Schlosser–Marcus principle: how the energy of a joined hydrogen function responds

SETTING AND QUESTION

We treat one nonrelativistic electron bound to a fixed point proton. Lengths are in bohr and energies in rydberg (Ry), so H = −∇² + V with V = −2/r, and the ground state ψ₀ ∝ exp(−r) has the energy E₀ = −1. A muffin-tin sphere of radius a divides space into an inner and an outer region. The potential keeps its Coulomb form in both, but the trial function is built from two pieces:

  ψ_in = exp[−λ(r − a)] for r < a,
  ψ_out = c exp[−β(r − a)] for r > a,

with λ and β positive and c real. Write λ = 1 + u, β = 1 + v and c = 1 + s, so that u = v = s = 0 is the ground state. With c = 1, unequal exponents make a kink, a jump in slope. An amplitude c ≠ 1 makes a step, a jump in value.

Let E be the Schlosser–Marcus energy defined below, and ΔE = E − E₀. Start from the ground state, joined at a = 1 bohr. In which direction, and by how much, does E move under each of these changes?

  1. The outer exponent is raised or lowered by 0.1.
  2. The inner exponent is raised by 0.1.
  3. The outer amplitude is raised by 0.2.

Then start from the kinked function K, which has v = 0.1, u = s = 0 and the same radius, and answer the same question for these:

  4. The outer amplitude is raised or lowered by 0.2.
  5. The joining radius is moved to 2 bohr.
  6. The surface integral is left out of the energy.
  7. The amplitude c is released and fixed by making E stationary.

THE PRINCIPLE

Admissible functions are twice differentiable away from the nucleus and the sphere, and have one-sided values and slopes on the sphere. They and their gradients are bounded and decay exponentially. The sign ∫ means the sum of the volume integrals over the two open regions, ∮ the integral over the sphere, and ∂ the derivative ∂/∂r, directed outward on both sides. On the sphere we define differences and sums:

  Dψ = ψ_in − ψ_out,   D′ψ = ∂ψ_in − ∂ψ_out,
  Sψ = ψ_in + ψ_out,   S′ψ = ∂ψ_in + ∂ψ_out.

The Schlosser–Marcus energy is E = Q(ψ,ψ)/N, where N = ∫|ψ|² and

  Q(φ,ψ) = ∫φ*Hψ + ½ ∮[(Sφ)* D′ψ − (S′φ)* Dψ].   (1)

In other units the surface integral carries the same factor ħ²/2m as the Laplacian.

The outward normal of the outer region points toward the nucleus, so Green's first identity, applied to each region, gives

  ∫φ*(−∇²ψ) = ∫∇φ*·∇ψ − ∮(φ_in* ∂ψ_in − φ_out* ∂ψ_out).

The last bracket equals ½[(Sφ)* D′ψ + (Dφ)* S′ψ]. On insertion into (1) the terms with D′ψ cancel:

  Q(φ,ψ) = ∫(∇φ*·∇ψ + Vφ*ψ) − ½ ∮[(Dφ)* S′ψ + (S′φ)* Dψ].   (2)

This form shows that Q(φ,ψ) = Q(ψ,φ)*, so E is real.

The ground state has neither step nor kink and obeys Hψ₀ = E₀ψ₀. Hence (1) gives Q(φ,ψ₀) = E₀∫φ*ψ₀ for every admissible φ. Put ψ = ψ₀ + χ and use the symmetry of Q. The terms linear in χ cancel and leave

  ΔE·N = Q(χ,χ) − E₀∫|χ|².   (3)

Thus E is stationary at ψ₀, even against variations χ with steps and kinks. The same argument holds at any other bound eigenstate.

For continuous ψ we have Dψ = 0, and (2) reduces to E·N = ∫(|∇ψ|² + V|ψ|²). This is the Rayleigh–Ritz form, so E ≥ E₀ for continuous trial functions, kinked or not.

A FORM THAT SHOWS THE SIGN

For real ψ write ψ = fψ₀, with ψ₀ = exp[−(r − a)]. The Schrödinger equation for ψ₀ gives, in each region,

  |∇ψ|² + (V − E₀)ψ² = ψ₀²|∇f|² + ∇·(f²ψ₀∇ψ₀).

The divergence integrates to ∮ψ₀ ∂ψ₀ (f_in² − f_out²). The surface term of (2) is the negative of this quantity, minus ∮ψ₀² Df S′f. Adding the two, we obtain

  ΔE·N = ∫ψ₀²|∇f|² − ∮ψ₀² Df S′f.   (4)

The volume term cannot be negative. The surface term is the product of the step in f and its summed slopes, and it can have either sign.

FORMULAS FOR OUR TRIAL FUNCTIONS

From here on we drop the common angular factor 4π from all integrals. The integrals of r² exp[−2k(r − a)] and of r exp[−2k(r − a)] from a to infinity are

  n(k) = a²/(2k) + a/(2k²) + 1/(4k³),
  m(k) = a/(2k) + 1/(4k²).

For the outer piece put N_out = n(β) and M_out = m(β). The corresponding integrals from 0 to a are

  N_in = exp(2λa)/(4λ³) − n(λ),
  M_in = exp(2λa)/(4λ²) − m(λ).

The norm is N = N_in + c²N_out. Acting on exp(−kr), H multiplies it by −k² + 2(k − 1)/r, and the surface term of (1) comes to a²c(β − λ). Therefore

  E·N = −λ²N_in + 2uM_in + c²(−β²N_out + 2vM_out) + a²c(β − λ).   (5)

We use (5) for the calculations. For the reasoning we use (4), with f_in = exp[−u(r − a)] and f_out = c exp[−v(r − a)]. Then Df = −s and S′f = −(u + cv), so

  ΔE = [u²N_in + c²v²N_out − a²s(u + cv)] / (N_in + c²N_out).   (6)

The relations 2M_in = 2λN_in + a² and 2M_out = 2βN_out − a² turn (5) into (6), so the two agree. To second order in u, v and s,

  ΔE ≈ w_in u² + w_out v² − ρ s(u + v).   (7)

Here w_out = (1 + 2a + 2a²) exp(−2a) is the ground-state probability outside the sphere, w_in = 1 − w_out is that inside, and ρ = 4a² exp(−2a) is the radial probability density on the sphere. At a = 1 bohr, w_in = 0.323, w_out = 0.677 and ρ = 0.541.

CHANGE 1: THE OUTER EXPONENT

Reasoning. The function stays continuous, so E rises for either sign of v. By (7) the rise is about w_out v² = 0.00677 Ry. By (6) it equals v² times the outer probability of the trial function itself. A steeper tail lowers that probability, so the estimate should be too high for positive v and too low for negative v.

Calculation. Equation (5) gives ΔE = 0.00639 Ry for v = 0.1 and 0.00717 Ry for v = −0.1. Both are positive, and they lie on the predicted sides of the estimate. The first is the energy error of K.

CHANGE 2: THE INNER EXPONENT

Reasoning. Continuity again makes E rise. The weight is now w_in, which is 0.478 times w_out, and the estimate is w_in u² = 0.00323 Ry. A larger λ raises ψ_in throughout the interior relative to its value on the sphere. The inner probability therefore grows, and the estimate should be too low.

Calculation. Equation (5) gives ΔE = 0.00338 Ry, above the estimate and below both results of change 1.

CHANGE 3: A STEP ALONE

Reasoning. With u = v = 0, f is constant in each region. Its gradient and its slopes on the sphere vanish, so both terms of (4) are zero. We predict no response, whatever the size of the step.

Calculation. For λ = β = 1, (5) reads E·N = −N_in − c²N_out = −N. Thus E = −1 for c = 1.2 and for every other c. Among discontinuous functions, finding E = E₀ does not prove that the function is the ground state.

CHANGE 4: A STEP ADDED TO THE KINK

Reasoning. For K the outer slope of f is nonzero, so the surface term of (4) responds to a step. By (7), E moves from its value for K by about −ρsv. Raising the amplitude by 0.2 should lower E by about 0.01083 Ry, and lowering the amplitude should raise E by about as much. The decrease outweighs w_out v² once s exceeds about w_out v/ρ = 0.125. For s = 0.2 we therefore expect an energy below the ground state.

Calculation. By (5), s = 0.2 lowers E by 0.01054 Ry, and s = −0.2 raises it by 0.01149 Ry. The numerator of (6) changes sign at

  s = vN_out/(a² − vN_out) = 0.118.

At s = 0.2 the energy is E = -1.00416 Ry, below E₀. The upper bound therefore does not extend to functions with a step, and the stationary point ψ₀ is a saddle in this family.

CHANGE 5: THE JOINING RADIUS

Reasoning. The function stays continuous, so ΔE stays positive. The wrong exponent acts in the outer region, whose probability falls with radius at the rate dw_out/da = −ρ. Moving the sphere outward should thus lower E. At a = 2 bohr, w_out = 0.238, so the error should shrink to about 0.352 of its value for K.

Calculation. Equation (5) gives ΔE = 0.00214 Ry, which is 0.335 of the error of K. The energy falls by 0.00425 Ry and remains above E₀.

CHANGE 6: NO SURFACE INTEGRAL

Reasoning. For a continuous function, −∇²ψ contains the term D′ψ δ(r − a), which the piecewise integral misses. The surface integral of (1) is then ∮ψ* D′ψ and restores this contribution. For K we have D′ψ = v > 0, so leaving it out lowers E by a²v/N, or about ρv = 0.05413 Ry. The steeper tail makes N smaller than for the ground state, so the actual drop should be larger. The estimated drop already exceeds the error of K, so the result should lie below E₀.

Calculation. Without its last term, (5) gives -1.05411 Ry, a drop of 0.06050 Ry. The piecewise integral alone has an error linear in v. It is neither stationary at ψ₀ nor an upper bound, even for continuous functions.

CHANGE 7: THE AMPLITUDE FIXED BY STATIONARITY

Reasoning. By change 3, all values of c give the same energy at v = 0. The stationary values of c are therefore selected by the term of first order in v, and they need not be near 1. At fixed c, (6) gives to that order

  ΔE ≈ ρv c(1 − c)/(w_in + w_out c²).

The derivative with respect to c vanishes when w_out c² + 2w_in c − w_in = 0. With q = √w_in the two solutions are

  c = ±q/(1 ± q),   ΔE ≈ ±ρv/[2q(1 ± q)].

We predict one stationary point at c ≈ 0.362 with ΔE ≈ 0.0303 Ry, and another at c ≈ −1.32 with ΔE ≈ -0.1103 Ry.

Calculation. Put b = v² − a²v/N_out. For u = 0, (6) becomes

  ΔE (N_in + c²N_out) = a²vc + bN_out c².

Differentiating with respect to c at stationary ΔE gives 2cN_out(ΔE − b) = a²v. Together the two equations yield c = 2N_in ΔE/(a²v) and the secular equation

  ΔE² − bΔE − a⁴v²/(4N_in N_out) = 0.

The product of its roots is negative for every v ≠ 0, so one root lies above the ground state and one below. For v = 0.1 they are ΔE = 0.0335 Ry at c = 0.401 and ΔE = -0.1183 Ry at c = −1.41.

Both roots are farther from E₀ than the energy of K, so releasing continuity has made the energy worse for K. This agrees with (3), which makes the error quadratic in the deviation χ from the ground state. As v tends to zero, the stationary amplitudes tend to ±q/(1 ± q) rather than to 1, so χ stays finite and the energy error is of first order in v. With c = 1 imposed, χ vanishes with v, and the error is positive and of second order.

The outer amplitude c is varied in the plot, which compares ΔE from (5) with its first-order estimate at fixed v = 0.1, u = 0 and a = 1 bohr. The continuous function K, at c = 1, lies just above the ground-state energy, on a slope of the full curve, which crosses zero at c = 1.12. The maximum at c = 0.401 and the minimum at c = −1.41 lie on opposite sides of E₀, both farther from it than K.

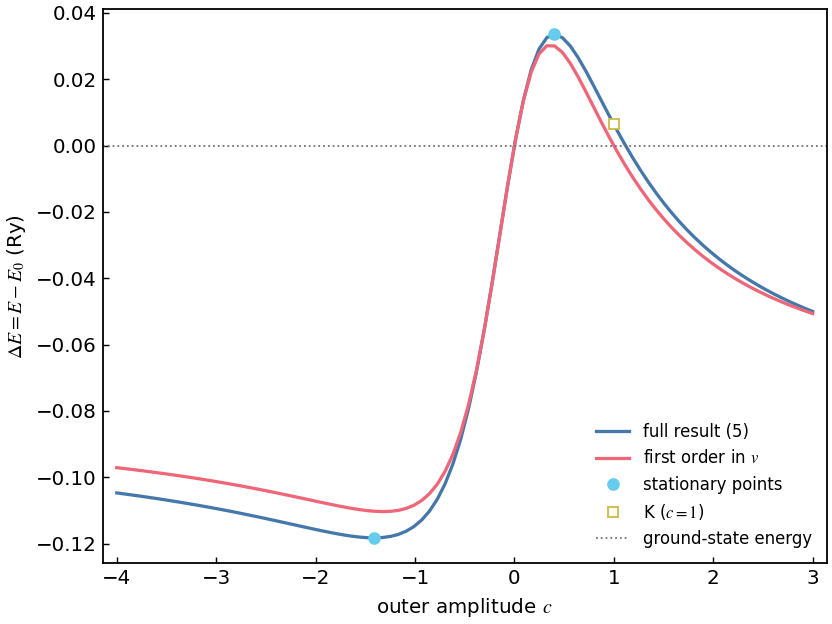

